# X-ray energy resolution with internal avalanche gain

An avalanche sensor multiplies the charge released by an X-ray photon before that charge reaches the amplifier. This reduces the weight of the amplifier noise and adds the noise of the multiplication. The relative energy variance derived below contains both effects and yields the condition under which gain improves resolution.

## Premises and conventions

1. A photon of energy $E$ is fully absorbed outside the multiplication layer and releases $n$ electron–hole pairs. The mean is $N=\langle n\rangle=E/w$, where $w$ is the mean energy per pair. The variance is $\operatorname{Var}n=FN$, which defines the Fano factor $F$.
2. All $n$ primary electrons enter the multiplication layer, and all the resulting charge is collected by one strip.
3. Electron number $i$ yields $m_i$ electrons at the output, itself included. The $m_i$ are independent of each other and of $n$, and they share one distribution with mean $M\ge 1$.
4. The excess noise factor is $F_\text{ex}=\langle m^2\rangle/M^2$. Hence $\operatorname{Var}m=M^2(F_\text{ex}-1)$.
5. The electronics add a random charge $e$ of zero mean, independent of the signal. Its rms value, in electrons at the amplifier input, is the equivalent noise charge ENC. It has the same value at every gain.

All charges are counted in electrons. The sensor without gain has $M=1$ and $F_\text{ex}=1$.

## Variance of the measured energy

The multiplied charge is $S=\sum_{i=1}^{n}m_i$. For a fixed number $n$ of primaries, independence gives

$$\langle S\,|\,n\rangle=nM,\qquad \operatorname{Var}(S\,|\,n)=nM^2(F_\text{ex}-1).$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}S=\langle n\rangle M^2(F_\text{ex}-1)+M^2\operatorname{Var}n .$$

With $\langle n\rangle=N$ and $\operatorname{Var}n=FN$ this becomes

$$\operatorname{Var}S=M^2N\,(F+F_\text{ex}-1).$$

The measured charge is $Q=S+e$. Since $e$ is independent of $S$, its variance adds:

$$\operatorname{Var}Q=M^2N\,(F+F_\text{ex}-1)+\text{ENC}^2 .$$

The energy estimate is $\hat E=wQ/M$. Its mean is $wN=E$, so the calibration is correct on average. Its relative variance is $\operatorname{Var}Q/(MN)^2$:

$$\boxed{\frac{\sigma_E^2}{E^2}=\frac{F+F_\text{ex}-1}{N}+\frac{\text{ENC}^2}{(MN)^2}}$$

Gain divides the electronic term by $M^2$. It leaves the Fano term $F/N$ unchanged and adds the multiplication term $(F_\text{ex}-1)/N$.

## When gain improves the resolution

Subtract the relative variance without gain, $F/N+\text{ENC}^2/N^2$, from the boxed result. The Fano terms cancel, and the change is

$$\Delta=\frac{F_\text{ex}-1}{N}-\frac{\text{ENC}^2}{N^2}\left(1-\frac1{M^2}\right).$$

Gain improves the resolution when $\Delta<0$. For $M>1$ this means

$$\text{ENC}^2>N\,(F_\text{ex}-1)\,\frac{M^2}{M^2-1}.$$

The electronic noise must therefore exceed a threshold set by the multiplication noise. Noise-free multiplication, $F_\text{ex}=1$, would help at any nonzero ENC. To find the threshold of an avalanche, $F_\text{ex}$ is needed as a function of $M$.

## Excess noise of the avalanche

Let the multiplication layer extend from $x=0$ to $x=W$. Electrons enter at $x=0$ and drift towards $W$, while holes drift towards $0$. An electron ionises with probability $\alpha(x)\,dx$ in a path element $dx$, and a hole with probability $k\alpha(x)\,dx$. Here $\alpha>0$, and $k$ is a constant with $0\le k<1$. These probabilities do not depend on a carrier's history. The first two moments of the gain are taken to be finite.

A pair created at $x$ leads to a total of $m(x)$ pairs, itself included. Let $\mu(x)$ be the mean of $m(x)$ and $V(x)$ its variance. If a carrier ionises in the element $ds$ at $s$, it adds an independent number $m(s)$ of pairs. To first order in $ds$, an electron's path element contributes $\alpha\mu\,ds$ to the mean and $\alpha\langle m^2\rangle ds=\alpha(V+\mu^2)\,ds$ to the variance. Hole elements carry the extra factor $k$. Contributions from different elements are independent, so their variances add:

$$\mu(x)=1+\int_x^W\!\alpha\mu\,ds+k\int_0^x\!\alpha\mu\,ds,$$

$$V(x)=\int_x^W\!\alpha(V+\mu^2)\,ds+k\int_0^x\!\alpha(V+\mu^2)\,ds .$$

**Differential equations.** Differentiation with respect to $x$ gives

$$\mu'=-(1-k)\alpha\mu,\qquad V'=-(1-k)\alpha(V+\mu^2).$$

Since $\mu$ decreases strictly with $x$, it can replace $x$ as the variable. Division of the second equation by the first gives

$$\frac{dV}{d\mu}=\frac V\mu+\mu
\quad\Longrightarrow\quad
\frac{d}{d\mu}\!\left(\frac V\mu\right)=1
\quad\Longrightarrow\quad
V=\mu^2+C\mu ,$$

with a constant $C$.

**Boundary values.** A primary electron entering at $x=0$ is equivalent to a pair created there, because the hole of that pair leaves without crossing the layer. Thus $\mu(0)=M$ and $V(0)=\operatorname{Var}m$. Comparison of the integral equations at $x=0$ and $x=W$ gives

$$\mu(W)=1+k(M-1)\equiv b,\qquad V(W)=kV(0).$$

**Elimination of the constant.** At $x=0$ the solution requires $C=V(0)/M-M$. Insertion at $x=W$ gives

$$kV(0)=b^2+b\left(\frac{V(0)}M-M\right)
\quad\Longrightarrow\quad
V(0)\,\frac{b-kM}{M}=b\,(M-b).$$

The definition of $b$ implies $b-kM=1-k$ and $M-b=(1-k)(M-1)$. The factor $1-k$ cancels, leaving $V(0)=Mb(M-1)$. Division by $M^2$ yields

$$F_\text{ex}=1+\frac{(M-1)\,[1+k(M-1)]}{M}.$$

This is McIntyre's excess noise factor for electron injection.

## Threshold and best gain

Insertion of this factor into the condition for improvement gives

$$\frac{\text{ENC}^2}{N}>\frac{M\,[1+k(M-1)]}{M+1}.$$

For $M>1$ the fraction $M/(M+1)$ exceeds $1/2$, and the bracket is at least 1. Improvement therefore requires $\text{ENC}^2>N/2$. If $F<1/2$, this implies $\text{ENC}^2>FN$: the electronic noise must dominate the Fano noise of the sensor without gain. That dominance alone is insufficient. For $FN<\text{ENC}^2\le N/2$, the electronics dominate, yet every gain $M>1$ worsens the resolution.

To find the best gain, write $c=\text{ENC}^2/N$ and expand the multiplication term:

$$N\frac{\sigma_E^2}{E^2}=F+kM+1-2k-\frac{1-k}{M}+\frac{c}{M^2}.$$

At fixed $N$, $k$ and ENC, the derivative with respect to $M$ is

$$\frac{kM^3+(1-k)M-2c}{M^3}.$$

Its numerator increases strictly with $M$ and equals $1-2c$ at $M=1$. If $c\le1/2$, the variance rises for all $M>1$, and the best choice is no gain. If $c>1/2$, there is one minimum above $M=1$, at the gain $M_*$ that satisfies

$$kM_*^3+(1-k)M_*=\frac{2\,\text{ENC}^2}{N}.$$

Below $M_*$, more gain improves the resolution; above it, more gain degrades the resolution.

## Numerical illustration

Consider 12 keV photons in a model silicon avalanche strip sensor with mean gain $M=$ 5. The assumed model parameters are a pair energy $w=$ 3.6 eV, a Fano factor $F=$ 0.1, an ionisation ratio $k=$ 0.1 and an ENC of 200 electrons. The results below belong to this model.

The mean number of primary electrons is $N=$ 3333, and the excess noise factor is $F_\text{ex}=$ 2.12. Each term of the relative variance, multiplied by $E^2$, gives the square of an rms energy contribution:

| Contribution | Without gain (eV rms) | With gain (eV rms) |
|---|---:|---:|
| Fano noise, $E\sqrt{F/N}$ | 65.7 | 65.7 |
| Multiplication, $E\sqrt{(F_\text{ex}-1)/N}$ | 0 | 220 |
| Electronics, $E\,\text{ENC}/(MN)$ | 720 | 144 |
| Total, added in quadrature | 723 | 271 |

The relative rms resolution improves from 6.02% to 2.26%. A Gaussian line with the variance obtained with gain has a full width at half maximum of 638 eV.

At this gain, the threshold for improvement is an ENC of 62.4 electrons. The assumed ENC lies above it, so gain helps. The multiplication noise is now the largest contribution. The best gain for these parameters is $M_*=$ 5.73, where the total is 270 eV rms.

The rms energy contribution of each noise source and the total in quadrature are plotted against the mean gain $M$ for 12 keV photons, with $w=$ 3.6 eV, $F=$ 0.1, $k=$ 0.1 and an ENC of 200 electrons held fixed. As the gain rises, the electronic contribution falls and the multiplication contribution grows, while the Fano contribution stays constant. The total drops steeply at first, passes through a shallow minimum at $M_*$ and then rises slowly.

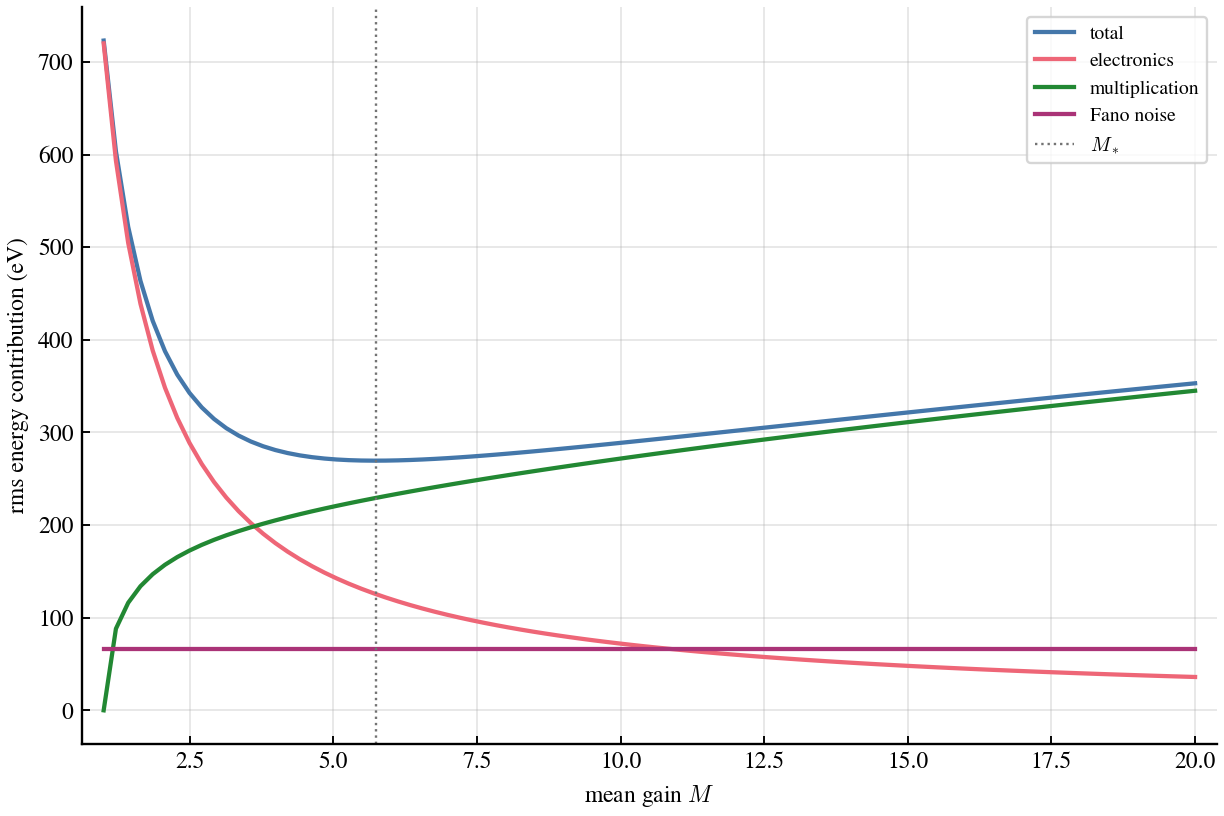

